Logarithmic growth spiral of an absorbing film

Dear colleague,

Plot the pseudodielectric function ⟨ε⟩ of a growing absorbing film in the complex plane. Late in the growth the curve winds into the film's own dielectric function ε on a logarithmic spiral. With √(ε − sin²φ) = a + ib, each full turn shrinks the distance to ε by the factor exp(−2πb/a), whatever the growth rate. Below I derive this, turn it into a recipe that uses the real part of ⟨ε⟩ alone, and run the recipe on a model of your germanium deposition.

1. Premises and conventions

Light of vacuum wavelength λ falls at angle φ, with 0 < φ < π/2, from an ambient of refractive index 1. I write S = sin φ and K = cos φ. The film is homogeneous, isotropic and nonmagnetic, with flat sharp interfaces, and its ε does not change as the thickness d increases. Whatever lies beneath it is isotropic, laterally uniform and unchanged during growth; it may be a half-space or a stack of layers. The waves in the film add coherently.

Fields vary as exp(−iωt), so absorption means Im ε > 0. The z axis points into the film. A downward wave in the film varies with z as exp(2πi w z/λ), where

w = a + ib, w² = ε − S², b > 0.   (1)

The choice b > 0 makes the downward wave decay. Since 2ab = Im ε > 0, a is positive as well.

For s polarisation I follow the electric field parallel to the surface, for p polarisation the magnetic field parallel to the surface. The reflection amplitudes r_s and r_p are ratios of these fields, and ρ = r_p/r_s. In this convention r_p = −r_s at normal incidence. The pseudodielectric function is defined by

⟨ε⟩ = S² [1 + tan²φ ((1 − ρ)/(1 + ρ))²].   (2)

2. Why ⟨ε⟩ equals ε for an infinitely thick film

At the top surface the followed field and the other tangential field are both continuous. By Maxwell's equations the other field is proportional to the z derivative of the followed one, divided by the local dielectric function in the p case. Its ratio to the followed field is therefore proportional to

Y = w for s, Y = w/ε for p,

in the film, and to K in the ambient for both polarisations. It changes sign for a wave travelling the other way.

If the film has no lower boundary, it carries a downward wave alone. Let its amplitude be A and the incident amplitude 1. Continuity requires 1 + f = A and K(1 − f) = YA, hence f = (K − Y)/(K + Y), or

f_s = (K − w)/(K + w), f_p = (εK − w)/(εK + w).   (3)

Now insert ε = w² + S² and use K² + S² = 1. Multiplying out confirms the factorisations

εK − w = (w − K)(Kw − S²),
εK + w = (w + K)(Kw + S²).   (4)

The ratio of the two amplitudes is then

ρ₀ = f_p/f_s = (S² − Kw)/(S² + Kw),   (5)

and (1 − ρ₀)/(1 + ρ₀) = Kw/S². Put into (2), this gives ⟨ε⟩ = S² + w² = ε. The end point of the growth curve is thus the film's dielectric function.

The same algebra suggests a convenient form of (2) for any sample:

⟨ε⟩ = S² + W², W = (S²/K) (r_s − r_p)/(r_s + r_p).   (6)

For the infinitely thick film W = w.

3. The film of finite thickness

Let g be the ratio of upward to downward amplitude in the film at its lower interface, with a value g_s or g_p for each polarisation. It is fixed by the film material and by what lies beneath, and it does not depend on d. A downward wave of amplitude A at the top arrives at the bottom multiplied by exp(2πi w d/λ), is multiplied by g, and gains the same exponential on the way up. The upward amplitude at the top is therefore AgX, with

X = exp(4πi w d/λ) = exp(4πi a d/λ) exp(−4πb d/λ).   (7)

Continuity at the top now reads

1 + r = A(1 + gX),
K(1 − r) = YA(1 − gX).

Eliminating A gives

r = [K(1 + gX) − Y(1 − gX)] / [K(1 + gX) + Y(1 − gX)].

Collect the terms with and without gX, then divide numerator and denominator by K + Y:

r = (f + gX)/(1 + fgX).   (8)

This holds for each polarisation with its own f and g. All dependence on thickness sits in the single complex number X, and |X| tends to zero as d grows because b > 0.

4. The leading term

By (6) and (8), ⟨ε⟩ is a rational function of X. It has no pole at X = 0 provided f_s + f_p ≠ 0. From (5),

f_s + f_p = 2S² f_s/(S² + Kw).   (9)

This is nonzero: S > 0, and f_s vanishes only if w = K, which would mean ε = 1 and is excluded by Im ε > 0. The denominator S² + Kw has a positive real part. Hence ⟨ε⟩ has a convergent power series about X = 0:

⟨ε⟩ = ε + CX + DX² + …   (10)

To find C, expand (8) to first order. The change of each amplitude is

δr = g(1 − f²)X.

The first-order change of W in (6) is, by the quotient rule,

δW = (2S²/K) (f_p δr_s − f_s δr_p)/(f_s + f_p)².

Substituting f_p = ρ₀f_s and (9) gives

δW = (S² + Kw)² (ρ₀ δr_s − δr_p)/(2S²K f_s).

From (3) and (4) the two factors 1 − f² are

1 − f_s² = 4Kw/(K + w)²,
1 − f_p² = 4εKw/[(K + w)²(S² + Kw)²].

Also (S² + Kw)²ρ₀ = S⁴ − K²w². Together these yield

δW = 2w [(S⁴ − K²w²)g_s − εg_p] X / [S² f_s (K + w)²].

Two simplifications finish the job. First, f_s(K + w)² = K² − w² = 1 − ε. Second, K²w² − S⁴ = K²ε − S²(K² + S²) = εK² − S². Since ⟨ε⟩ = S² + W², its first-order change is 2wδW, so

C = 4(ε − S²) [εg_p + (εK² − S²)g_s] / [(ε − 1)S²].   (11)

The substrate enters through g_s and g_p, and so affects C but not the exponent in (7). I take C ≠ 0 as a further premise; for a given structure (11) decides it.

5. The spiral

Use the round-trip phase ψ = 4πad/λ in place of d, and abbreviate τ = b/a. Then X = exp[(i − τ)ψ]. With γ = arg C, the leading part of (10) has

distance from ε: |C| exp(−τψ),
polar angle about ε: θ = γ + ψ.

Eliminating ψ leaves

|⟨ε⟩ − ε| = |C| exp[−(b/a)(θ − γ)],   (12)

up to a relative correction of order |X|. This is the polar equation of a logarithmic spiral centred on ε. One turn raises θ by 2π, so the distances on successive crossings of the same ray from ε satisfy

(next distance)/(previous distance) → exp(−2πb/a)   (13)

as the growth proceeds. One turn consumes the thickness λ/(2a).

Time has not appeared. If d increases steadily or unsteadily with time, the same curve is traced at a different pace, and (12) and (13) stand. Conversely, once a is known, the duration T of a turn gives the mean growth rate λ/(2aT) over that turn.

If your software uses exp(+iωt), every complex quantity here is replaced by its conjugate. The spiral is then mirrored in the real axis and turns clockwise, with the same shrink factor.

6. Reading b/a without knowing the centre

Equation (13) asks for distances from ε, which you may not know yet. The extrema of Re⟨ε⟩ during growth remove that need.

To leading order Re⟨ε⟩ − Re ε = Re(CX). Its derivative with respect to ψ is Re[(i − τ)CX]. Let δ = arctan τ. The factor i − τ has the argument π/2 + δ, so the derivative is proportional to −sin(γ + ψ + δ), and it vanishes at

ψ_m = mπ − δ − γ, m an integer.   (14)

At these points cos(γ + ψ_m) = (−1)^m cos δ. With

q = exp(−πb/a),

the factor |X| shrinks by q from one extremum to the next. The extreme values E_m are therefore

E_m = Re ε + A₁(−q)^m,   (15)

with a constant A₁ > 0. Even m are maxima and odd m minima. Now form two successive swings:

E_m − E_{m+1} = A₁(−q)^m (1 + q),
E_{m+2} − E_{m+1} = A₁(−q)^m q(1 + q).

Both Re ε and A₁ drop out of the ratio, and

τ_m = (1/π) ln[(E_m − E_{m+1})/(E_{m+2} − E_{m+1})]   (16)

equals b/a to leading order. Three successive extrema suffice. An extremum in thickness is an extremum in time as long as the film keeps growing, so neither a clock nor a growth rate is needed.

7. Removing the first error

The term DX² in (10) disturbs (16), and its effect can be derived. It shifts each extremum by a phase of order |X|. Because the leading term is stationary at ψ_m, this shift changes the extreme value by order |X|³. To order |X|² one simply adds Re(DX²) at ψ_m. From one extremum to the next X is multiplied by −q, so X² is multiplied by q², and

E_m = Re ε + A₁(−q)^m + B₁q^{2m} + O(q^{3m}).   (17)

Let x = (B₁/A₁)(−q)^m. The ratio in (16) becomes

(1/q) [1 + x(1 − q)]/[1 − xq(1 − q)].

Its logarithm to first order in x is πb/a + x(1 − q) + xq(1 − q), so

τ_m = b/a + (1 − q²)x/π + O(x²).   (18)

The first-order error changes sign from one m to the next and shrinks by q. It cancels in the weighted mean

τ* = (τ_{m+1} + qτ_m)/(1 + q).   (19)

In (19) you may insert the estimate exp(−πτ_{m+1}) for q. That estimate is off by order x and multiplies an error of order x, so the change is of second order.

8. From b/a to the complex dielectric function

The same weights locate the centre. By (15),

Re ε = (E_{m+1} + qE_m)/(1 + q)   (20)

to leading order, because the two deviations cancel. Squaring a + ib = a(1 + iτ) gives

Re ε − S² = a²(1 − τ²), Im ε = 2a²τ.

For τ ≠ 1 their quotient yields

Im ε = 2τ(Re ε − S²)/(1 − τ²).   (21)

Thus the extrema of Re⟨ε⟩ and the angle of incidence determine both parts of ε. If you also have the centre of the curve in the imaginary direction, (21) becomes a test of the premises.

9. Illustration: a model of amorphous Ge on SiO₂

Take λ = 900 nm and φ = 70°. For the film I use the assumed dielectric function ε = 20 + 6i, and for the oxide, treated as a half-space, the assumed value ε_b = 2.1. The numbers below belong to this model.

Equation (1) gives a = 4.425 and b = 0.6780, so b/a = 0.1532. The predicted shrink factor per turn is exp(−2πb/a) = 0.382, and a turn consumes 102 nm of film.

For the half-space, with w_b = √(ε_b − S²), the continuity conditions at the lower interface give

g_s = (w − w_b)/(w + w_b),
g_p = (ε_b w − εw_b)/(ε_b w + εw_b).

Equation (11) then gives |C| = 36.1 and γ = −2.73 rad, so the premise C ≠ 0 is met.

The round-trip phase ψ = 4πad/λ is varied in the figure, which shows the distance |⟨ε⟩ − ε| on a logarithmic scale for fixed φ = 70°, ε = 20 + 6i and ε_b = 2.1. The spiral (12), with θ − γ = ψ, appears as a straight line. The full result starts below it at ψ = 0 and merges with it as the film grows.

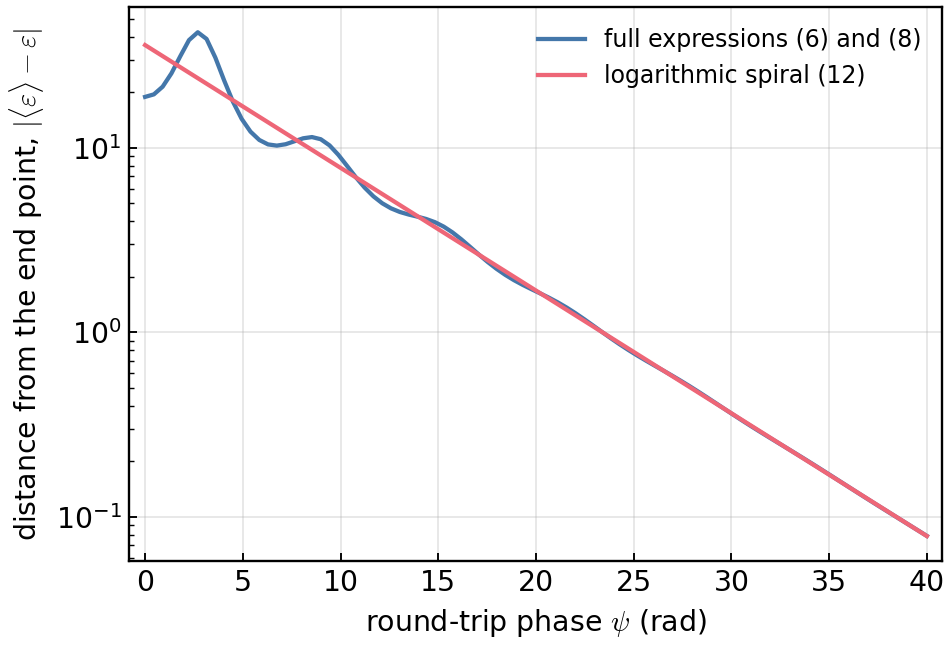

As synthetic data I take four successive extrema of Re⟨ε⟩, computed from the full expressions (6) and (8) and not from the spiral formula:

m = 8 (maximum): d = 448.7 nm, E = 20.51527
m = 9 (minimum): d = 499.3 nm, E = 19.68660
m = 10 (maximum): d = 550.3 nm, E = 20.19554
m = 11 (minimum): d = 601.1 nm, E = 19.87990

The thicknesses are listed for orientation; the analysis does not use them.

The first three extrema in (16) give τ₈ = 0.1552, the last three τ₉ = 0.1521. They lie on opposite sides of the model's b/a, as the alternating error in (18) requires. With q estimated as exp(−πτ₉) = 0.6202, the weighted mean (19) is

τ* = 0.1533,

which is closer to the model's value than either single estimate. The shrink factor per turn recovered from the data is exp(−2πτ*) = 0.382.

Finally, (20) applied to the last two extrema with q = exp(−πτ*) gives Re ε = 20.00, and (21) gives Im ε = 6.00. The assumed dielectric function has been recovered from four extreme values of Re⟨ε⟩ and the angle of incidence, with no growth rate supplied.